\section*{Fortrat parabola and position of the band head}

\subsection*{Premises and conventions}

A band is the set of rotational lines that connect one vibrational level of an upper state of a diatomic molecule with one vibrational level of a lower state. Energies are divided by $hc$ and quoted as vacuum wavenumbers. A single prime marks the upper state and a double prime the lower state, in emission as well as in absorption. Three premises are used.

\begin{enumerate}
\item Both states are $\Sigma$ states, and no external field acts. Each wave function is the product of a vibronic factor and a spherical harmonic $Y_{JM}$ of the direction of the internuclear axis. The electric dipole transition moment between the vibronic factors lies along this axis and is not zero.
\item Electron and nuclear spins are not coupled to the rotation. $J$ is the quantum number of the angular momentum without spin (also written $N$ for a state with electron spin), and every value $J=0,1,2,\dots$ occurs in both states.
\item In the range of $J$ considered, the rotational term of each state is
\begin{equation}\label{eq:term}
F(J)=BX-DX^{2},\qquad X=J(J+1),
\end{equation}
with a rotational constant $B>0$ and a centrifugal distortion constant $D\ge 0$.
\end{enumerate}

The band origin $\nu_0$ is the separation of the two levels with $J=0$. Sums and differences of the constants are abbreviated as
\begin{equation}\label{eq:abbr}
a=B'+B'',\quad b=B'-B'',\quad \sigma=D'+D'',\quad \delta=D'-D''.
\end{equation}

\subsection*{Result}

The band consists of the R branch, whose lines $\mathrm{R}(J'')$ have $J'=J''+1$, and the P branch, whose lines $\mathrm{P}(J'')$ have $J'=J''-1$. With the running number
\begin{equation}\label{eq:m}
m=J''+1\quad\text{(R branch)},\qquad m=-J''\quad\text{(P branch)},
\end{equation}
each nonzero integer labels one line, and the wavenumber of that line is
\begin{equation}\label{eq:quartic}
\begin{split}
\nu(m)={}&\nu_0+(B'+B'')\,m+(B'-B''-D'+D'')\,m^{2}\\
&-2(D'+D'')\,m^{3}-(D'-D'')\,m^{4}.
\end{split}
\end{equation}
For rigid rotors, $D'=D''=0$, with $B'\neq B''$ this is the Fortrat parabola
\begin{equation}\label{eq:parabola}
\nu(m)=\nu_0+(B'+B'')\,m+(B'-B'')\,m^{2}.
\end{equation}
Its vertex, with $m$ read as a real variable, defines the position of the band head:
\begin{equation}\label{eq:head}
m_{\mathrm h}=-\frac{B'+B''}{2(B'-B'')},\qquad
\nu_{\mathrm h}-\nu_0=-\frac{(B'+B'')^{2}}{4(B'-B'')}.
\end{equation}
The head line, meaning the line of extreme wavenumber, carries the integer $m_{\mathrm L}$ nearest to $m_{\mathrm h}$ and lies within $|B'-B''|/4$ of $\nu_{\mathrm h}$. For $B'>B''$ the head is in the P branch and the lines extend from it toward higher wavenumbers: the band is degraded to the violet. For $B'<B''$ the head is in the R branch and the band is degraded to the red.

\subsection*{Problem 1. The rotational term}

Two atoms of reduced mass $\mu$ are bound by a harmonic potential with its minimum at the bond length $r$ and with vibrational wavenumber $\omega$. Take as the rotational term the minimum, over the separation of the atoms, of the sum of this potential and the centrifugal energy. Take the vibrational energy above that minimum to be independent of $J$. Show that, through second order in $X$, the term has the form \eqref{eq:term} with
\begin{equation}\label{eq:BD}
B=\frac{\hbar}{4\pi c\mu r^{2}},\qquad D=\frac{4B^{3}}{\omega^{2}}.
\end{equation}

\paragraph{Solution.}
Write the separation as $r(1+s)$ with $s>-1$. The force constant is $\mu(2\pi c\omega)^{2}$, so the sum of the two energies, divided by $hc$, is
\begin{equation}
U(s)=\frac{1}{hc}\left[\frac{\mu(2\pi c\omega)^{2}r^{2}s^{2}}{2}
+\frac{\hbar^{2}X}{2\mu r^{2}(1+s)^{2}}\right]
=\frac{B}{\varepsilon}\left[s^{2}+\frac{y}{(1+s)^{2}}\right],
\end{equation}
where $B$ is given by \eqref{eq:BD}, $\varepsilon=4B^{2}/\omega^{2}$ and $y=\varepsilon X$. The bracket is strictly convex in $s$, so its stationary point is its minimum. Setting the derivative to zero gives
\begin{equation}
y=s(1+s)^{3},\qquad U=\frac{B}{\varepsilon}\,(s+2s^{2}).
\end{equation}
The first relation reads $y=s+3s^{2}+O(s^{3})$ and inverts to $s=y-3y^{2}+O(y^{3})$. Hence $s+2s^{2}=y-y^{2}+O(y^{3})$, and through second order
\begin{equation}
F=\frac{B}{\varepsilon}\,(y-y^{2})=BX-\varepsilon BX^{2}.
\end{equation}
The coefficient $\varepsilon B$ equals $4B^{3}/\omega^{2}$, which is $D$. The parameter of the expansion is $y=\varepsilon J(J+1)$.

\subsection*{Problem 2. The two branches}

Let $\mathbf n$ be the unit vector along the internuclear axis. By premise 1 the transition amplitude is the vibronic moment times a matrix element of $\mathbf n$. Show that the rotational line strength
\begin{equation}
S=\sum_{M',M''}\;\sum_{i=x,y,z}\bigl|\langle J'M'|n_i|J''M''\rangle\bigr|^{2}
\end{equation}
vanishes unless $J'=J''\pm1$, and that $S=|m|$ in both branches.

\paragraph{Solution.}
A sum over all $M'$ and $M''$ is unchanged by a rotation of the coordinate axes. The three Cartesian components therefore contribute equally, and $S$ is three times the contribution of $n_z=\cos\theta$. With Condon--Shortley phases the spherical harmonics obey the recurrence
\begin{equation}
\cos\theta\;Y_{JM}=A_{J+1,M}\,Y_{J+1,M}+A_{J,M}\,Y_{J-1,M},\qquad
A_{J,M}=\sqrt{\frac{J^{2}-M^{2}}{4J^{2}-1}},
\end{equation}
in which the second term is absent for $|M|=J$. Orthonormality then leaves the elements with $M'=M''$ and $J'=J''\pm1$. For $J\ge1$ the sum of squares $\sum_{M=-J}^{J}M^{2}=J(J+1)(2J+1)/3$ gives
\begin{equation}
\sum_{M=-J}^{J}A_{J,M}^{2}
=\frac{(2J+1)\left[J^{2}-J(J+1)/3\right]}{(2J+1)(2J-1)}=\frac{J}{3}.
\end{equation}
For an R line this sum is needed with $J=J''+1$; its two end terms are zero, so it equals the sum over the lower level's values of $M$. For a P line it is needed with $J=J''$. Thus $S=J''+1$ in the R branch and $S=J''$ in the P branch, which is $|m|$ by \eqref{eq:m}.

The R branch starts at $J''=0$ and supplies $m=1,2,\dots$. The P branch starts at $J''=1$, because $J'$ cannot be negative, and supplies $m=-1,-2,\dots$. No line belongs to $m=0$.

\subsection*{Problem 3. One polynomial for both branches}

Show that the line wavenumbers $\nu=\nu_0+F'(J')-F''(J'')$ of both branches are given by \eqref{eq:quartic}.

\paragraph{Solution.}
In the R branch $J'=m$ and $J''=m-1$. In the P branch $J'=-m-1$ and $J''=-m$. The product $J(J+1)$ is unchanged when $J$ is replaced by $-J-1$, and this replacement turns the first pair of values into the second. Both branches therefore have
\begin{equation}
J'(J'+1)=m(m+1),\qquad J''(J''+1)=m(m-1).
\end{equation}
Inserting these products into \eqref{eq:term} gives
\begin{equation}
\begin{split}
\nu-\nu_0={}&B'(m^{2}+m)-B''(m^{2}-m)\\
&-D'(m^{4}+2m^{3}+m^{2})+D''(m^{4}-2m^{3}+m^{2}).
\end{split}
\end{equation}
Collecting powers of $m$ with the abbreviations \eqref{eq:abbr} yields
\begin{equation}\label{eq:split}
\nu(m)=\nu_0+am+bm^{2}+g(m),\qquad
g(m)=-\delta m^{2}-2\sigma m^{3}-\delta m^{4}.
\end{equation}
This is \eqref{eq:quartic}. For $D'=D''=0$ the function $g$ vanishes and \eqref{eq:parabola} remains.

\subsection*{Problem 4. The vertex and the head line}

For rigid rotors with $b\neq0$, derive \eqref{eq:head}. Find the head line, its distance from the vertex and the branch to which it belongs.

\paragraph{Solution.}
Completing the square in $am+bm^{2}$ gives
\begin{equation}\label{eq:square}
\nu(m)=\nu_0-\frac{a^{2}}{4b}+b\left(m+\frac{a}{2b}\right)^{2}
=\nu_{\mathrm h}+b\,(m-m_{\mathrm h})^{2}.
\end{equation}
Hence $m_{\mathrm h}=-a/(2b)$ and $\nu_{\mathrm h}-\nu_0=-a^{2}/(4b)$, which is \eqref{eq:head}. Equivalent forms are
\begin{equation}\label{eq:forms}
\nu_{\mathrm h}-\nu_0=\tfrac12\,a\,m_{\mathrm h}=-b\,m_{\mathrm h}^{2}.
\end{equation}

By \eqref{eq:square}, the distance of a line from the vertex grows with $|m-m_{\mathrm h}|$. The extreme line thus has the integer $m_{\mathrm L}$ nearest to $m_{\mathrm h}$; if $m_{\mathrm h}$ is half an odd integer, two lines coincide there. Both rotational constants are positive, so $a>|b|$ and $|m_{\mathrm h}|>1/2$. The nearest integer is therefore not zero and does label a line. Since $|m_{\mathrm L}-m_{\mathrm h}|\le1/2$,
\begin{equation}\label{eq:offset}
|\nu(m_{\mathrm L})-\nu_{\mathrm h}|=|b|\,(m_{\mathrm L}-m_{\mathrm h})^{2}\le\frac{|b|}{4}.
\end{equation}

For $b>0$ the number $m_{\mathrm h}$ is negative and the vertex is a minimum. The head is then in the P branch, below the origin, and no line lies at a lower wavenumber. For $b<0$ the number $m_{\mathrm h}$ is positive and the vertex is a maximum, so the head is in the R branch, above the origin. In the excluded case $b=0$ the function $\nu_0+am$ is linear and there is no head.

\subsection*{Problem 5. Crowding of the lines at the head}

For the parabola, find the spacing of successive lines, the number $n(w)$ of lines within a distance $w$ of the vertex for $0<w<|\nu_{\mathrm h}-\nu_0|$, and the point at which the branch that contains the head returns to the origin.

\paragraph{Solution.}
Taking the difference of \eqref{eq:square} at two successive integers gives
\begin{equation}\label{eq:spacing}
\nu(m+1)-\nu(m)=a+b(2m+1)=2b\left(m+\tfrac12-m_{\mathrm h}\right).
\end{equation}
The spacing changes by $2b$ from one pair of lines to the next and reverses its sign at the head. Across the missing value $m=0$, the lines $\mathrm{P}(1)$ and $\mathrm{R}(0)$ are separated by $\nu(1)-\nu(-1)=2a$.

A line lies within $w$ of the vertex when $|m-m_{\mathrm h}|\le\sqrt{w/|b|}$. By \eqref{eq:forms} and the stated limit on $w$, this interval does not contain $m=0$. The number of integers in a closed interval differs from its length by at most one. Hence
\begin{equation}\label{eq:count}
|n(w)-\bar n(w)|\le1,\qquad
\bar n(w)=2\sqrt{\frac{w}{|b|}},\qquad
\frac{\mathrm d\bar n}{\mathrm dw}=\frac{1}{\sqrt{|b|\,w}}.
\end{equation}
The smoothed number of lines per unit wavenumber rises as $w^{-1/2}$ toward the vertex, and beyond the vertex there are no lines. The band has a sharp edge on one side and thins out toward the other, which is the side to which it is called degraded.

Finally, $\nu(m)-\nu_0=bm(m-2m_{\mathrm h})$. The parabola returns to the origin at $m=2m_{\mathrm h}$, and the lines on the head's side of the origin are those with $m$ strictly between $0$ and $2m_{\mathrm h}$.

\subsection*{Problem 6. The head and the bond lengths}

Express the position of the head for rigid rotors through the bond lengths $r'$ and $r''$. Conversely, recover both rotational constants from the vertex, and bound $r''/r'$ when the head line is known to be $\mathrm{P}(J_{\mathrm L})$ with $J_{\mathrm L}\ge2$.

\paragraph{Solution.}
Both states have the same reduced mass. Inserting $B$ from \eqref{eq:BD} into \eqref{eq:head} gives
\begin{equation}\label{eq:lengths}
m_{\mathrm h}=-\frac{r''^{2}+r'^{2}}{2\,(r''^{2}-r'^{2})},\qquad
\nu_{\mathrm h}-\nu_0=-\frac{\hbar}{16\pi c\mu}\,
\frac{(r''^{2}+r'^{2})^{2}}{r'^{2}\,r''^{2}\,(r''^{2}-r'^{2})}.
\end{equation}
A band is therefore degraded to the violet when the bond is shorter in the upper state. At fixed bond lengths $m_{\mathrm h}$ does not depend on the mass, while the distance of the head from the origin is proportional to $1/\mu$.

For the converse, \eqref{eq:forms} gives $a=2(\nu_{\mathrm h}-\nu_0)/m_{\mathrm h}$ and $b=-(\nu_{\mathrm h}-\nu_0)/m_{\mathrm h}^{2}$. Half the sum and half the difference of these are
\begin{equation}
B'=(\nu_{\mathrm h}-\nu_0)\,\frac{2m_{\mathrm h}-1}{2m_{\mathrm h}^{2}},\qquad
B''=(\nu_{\mathrm h}-\nu_0)\,\frac{2m_{\mathrm h}+1}{2m_{\mathrm h}^{2}}.
\end{equation}
For a head in the P branch it follows that
\begin{equation}
\left(\frac{r''}{r'}\right)^{2}=\frac{B'}{B''}=\frac{2|m_{\mathrm h}|+1}{2|m_{\mathrm h}|-1}.
\end{equation}
This ratio falls as $|m_{\mathrm h}|$ grows, and $|m_{\mathrm h}|$ lies between $J_{\mathrm L}-1/2$ and $J_{\mathrm L}+1/2$. Therefore
\begin{equation}\label{eq:bracket}
\sqrt{\frac{J_{\mathrm L}+1}{J_{\mathrm L}}}\le\frac{r''}{r'}\le\sqrt{\frac{J_{\mathrm L}}{J_{\mathrm L}-1}}.
\end{equation}

\subsection*{Problem 7. Displacement of the vertex by centrifugal distortion}

Keep $D'$ and $D''$, with $b\neq0$. Find the stationary point $m_*$ of \eqref{eq:quartic} that tends to $m_{\mathrm h}$ as the distortion constants tend to zero, to first order in these constants, and its wavenumber $\nu_*$ to second order.

\paragraph{Solution.}
Multiply both distortion constants by a parameter $\eta$ that counts the order, and put $u=m-m_{\mathrm h}$. Equations \eqref{eq:split} and \eqref{eq:square} give
\begin{equation}\label{eq:pert}
\nu=\nu_{\mathrm h}+bu^{2}+\eta\,g(m_{\mathrm h}+u)
=\nu_{\mathrm h}+bu^{2}+\eta\,(g_0+g_1u)+O(\eta u^{2}),
\end{equation}
where the value and the slope of $g$ at $m_{\mathrm h}$ are
\begin{equation}\label{eq:g}
\begin{aligned}
g_0&=-\delta m_{\mathrm h}^{2}-2\sigma m_{\mathrm h}^{3}-\delta m_{\mathrm h}^{4},\\
g_1&=-2\delta m_{\mathrm h}-6\sigma m_{\mathrm h}^{2}-4\delta m_{\mathrm h}^{3}.
\end{aligned}
\end{equation}
The stationary point obeys $2bu+\eta g_1+O(\eta u)=0$. Because $b\neq0$, the implicit function theorem supplies a unique solution near $u=0$ for sufficiently small $\eta$, namely $u=-\eta g_1/(2b)+O(\eta^{2})$. In \eqref{eq:pert} the terms $bu^{2}$ and $\eta g_1u$ then contribute $\eta^{2}g_1^{2}/(4b)$ and $-\eta^{2}g_1^{2}/(2b)$. Setting $\eta=1$ gives, to the required orders,
\begin{equation}\label{eq:shift}
m_*\simeq m_{\mathrm h}+\frac{\delta m_{\mathrm h}+3\sigma m_{\mathrm h}^{2}+2\delta m_{\mathrm h}^{3}}{b},\qquad
\nu_*\simeq\nu_{\mathrm h}+g_0-\frac{g_1^{2}}{4b}.
\end{equation}
For equal constants $D'=D''=D>0$ the first-order shifts are $6Dm_{\mathrm h}^{2}/b$ in the running number and $-4Dm_{\mathrm h}^{3}$ in the wavenumber. Both have the sign opposite to that of $m_{\mathrm h}$, whereas $\nu_{\mathrm h}-\nu_0$ has the sign of $m_{\mathrm h}$ by \eqref{eq:forms}. In this case the distortion moves the vertex toward the origin in both coordinates.

\subsection*{Problem 8. A rigid model of the B--X 0--0 band of $\mathrm{N}_2^{+}$}

Model the violet-degraded band between the lowest vibrational levels of the upper state B and the lower state X of $\mathrm{N}_2^{+}$ by two rigid rotors that obey premises 1 to 3. Each atom has the given mass $14.003$ amu, and $\mu$ is half of it. The assumed parameters of the model are $r'=1.08$~\AA, $r''=1.12$~\AA{} and $\nu_0=25600\ \mathrm{cm}^{-1}$; all numbers that follow are results of this model. Locate the head and describe the lines near it.

\paragraph{Solution.}
Equation \eqref{eq:BD} gives
\begin{equation}
B'=2.0642\ \mathrm{cm}^{-1},\qquad B''=1.9194\ \mathrm{cm}^{-1},
\end{equation}
so that $a=3.9836\ \mathrm{cm}^{-1}$ and $b=0.1448\ \mathrm{cm}^{-1}$. Since $b$ is positive, the head is in the P branch and the model band is degraded to the violet. From \eqref{eq:head}, or equally from \eqref{eq:lengths},
\begin{equation}
m_{\mathrm h}=-13.755,\qquad \nu_{\mathrm h}-\nu_0=-27.397\ \mathrm{cm}^{-1}.
\end{equation}
The nearest integer is $m_{\mathrm L}=-14$, so the head line is $\mathrm{P}(14)$. By \eqref{eq:offset} it lies $0.0087\ \mathrm{cm}^{-1}$ above the vertex, within the bound $b/4=0.0362\ \mathrm{cm}^{-1}$. Through \eqref{eq:bracket} this label confines $r''/r'$ to the interval from $1.0351$ to $1.0377$, which contains the assumed ratio $1.0370$.

Within $w=1\ \mathrm{cm}^{-1}$ of the vertex lie $5$ lines, in agreement with $\bar n=5.26$ from \eqref{eq:count}. By \eqref{eq:spacing}, the single interval between $\mathrm{R}(0)$ and $\mathrm{R}(1)$ is $a+3b=4.42\ \mathrm{cm}^{-1}$, wider than this whole group. The parabola returns to the origin at $2m_{\mathrm h}=-27.51$, so the lines $\mathrm{P}(1)$ to $\mathrm{P}(27)$ lie below $\nu_0$ and the later P lines lie above it.

\subsection*{Problem 9. The same band with centrifugal distortion}

Add to the model the assumed vibrational wavenumbers $\omega'=2400\ \mathrm{cm}^{-1}$ and $\omega''=2200\ \mathrm{cm}^{-1}$, and apply premise 3 to the lines with $|m|\le m_{\max}=40$. Find the displaced vertex, decide whether the head line changes, and give its vacuum wavelength.

\paragraph{Solution.}
Equation \eqref{eq:BD} gives
\begin{equation}
D'=6.108 \times 10^{-6}\ \mathrm{cm}^{-1},\qquad D''=5.844 \times 10^{-6}\ \mathrm{cm}^{-1}.
\end{equation}
The expansion parameter $y$ of Problem 1 reaches $0.0050$ in the stated range. From \eqref{eq:g}, $g_0=0.0527\ \mathrm{cm}^{-1}$ and $g_1=-0.0108\ \mathrm{cm}^{-1}$, and \eqref{eq:shift} yields
\begin{equation}
m_*\simeq-13.7172,\qquad \nu_*-\nu_0\simeq-27.3441\ \mathrm{cm}^{-1}.
\end{equation}
Solving the cubic equation $\mathrm d\nu/\mathrm dm=0$ of the full polynomial numerically gives $m_*=-13.7174$ and $\nu_*-\nu_0=-27.3441\ \mathrm{cm}^{-1}$. The vertex has moved toward the origin in both coordinates.

Throughout the range the curvature obeys
\begin{equation}
\frac{\mathrm d^{2}\nu}{\mathrm dm^{2}}=2(b-\delta)-12\sigma m-12\delta m^{2}
\ge2(b-|\delta|)-12\sigma m_{\max}-12|\delta|\,m_{\max}^{2}.
\end{equation}
The right side equals $0.279\ \mathrm{cm}^{-1}$ and is positive. The polynomial is thus strictly convex in this range, $m_*$ is its single minimum there, and the lowest line belongs to one of the two integers that enclose $m_*$. The table lists $\nu-\nu_0$ in $\mathrm{cm}^{-1}$ from the parabola \eqref{eq:parabola} and from the full polynomial \eqref{eq:quartic}.

\begin{center}
\begin{tabular}{lrrr}
\hline
Line & $m$ & Parabola & Full polynomial\\
\hline
R(1) & $2$ & $8.547$ & $8.546$\\
R(0) & $1$ & $4.128$ & $4.128$\\
P(1) & $-1$ & $-3.839$ & $-3.839$\\
P(6) & $-6$ & $-18.689$ & $-18.684$\\
P(12) & $-12$ & $-26.951$ & $-26.915$\\
P(13) & $-13$ & $-27.314$ & $-27.269$\\
P(14) & $-14$ & $-27.388$ & $-27.332$\\
P(15) & $-15$ & $-27.172$ & $-27.105$\\
P(16) & $-16$ & $-26.666$ & $-26.586$\\
P(22) & $-22$ & $-17.551$ & $-17.359$\\
P(27) & $-27$ & $-1.991$ & $-1.660$\\
P(28) & $-28$ & $1.991$ & $2.353$\\
\hline
\end{tabular}
\end{center}

Of the two lines that enclose $m_*$, the lower is $\mathrm{P}(14)$. The distortion therefore leaves the label of the head line unchanged and raises its wavenumber by $0.055\ \mathrm{cm}^{-1}$, to
\begin{equation}
\nu(m_{\mathrm L})=25572.67\ \mathrm{cm}^{-1},\qquad
\lambda=\frac{1}{\nu(m_{\mathrm L})}=391.043\ \mathrm{nm}.
\end{equation}
The origin of the model band is at $390.625$ nm. Its head lies $0.418$ nm to the long-wavelength side of the origin, and all other lines of the range lie to the violet of the head.

The lines of the full polynomial \eqref{eq:quartic} (points) are compared in the figure with the rigid-rotor parabola \eqref{eq:parabola} (curve), both plotted as $\nu-\nu_0$ against $m$ for $B'=2.0642\ \mathrm{cm}^{-1}$ and $B''=1.9194\ \mathrm{cm}^{-1}$. The distortion is barely visible on this scale, since even at $\mathrm{P}(28)$ it raises the line by only $0.36\ \mathrm{cm}^{-1}$. The R lines move steadily away from the origin, whereas the P lines crowd together in wavenumber at the head line $\mathrm{P}(14)$, turn back, and pass the origin after $\mathrm{P}(27)$.

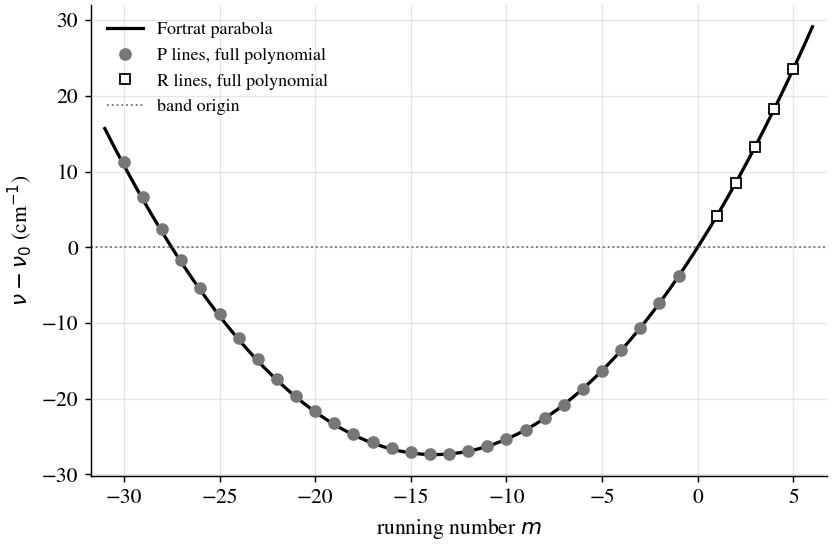

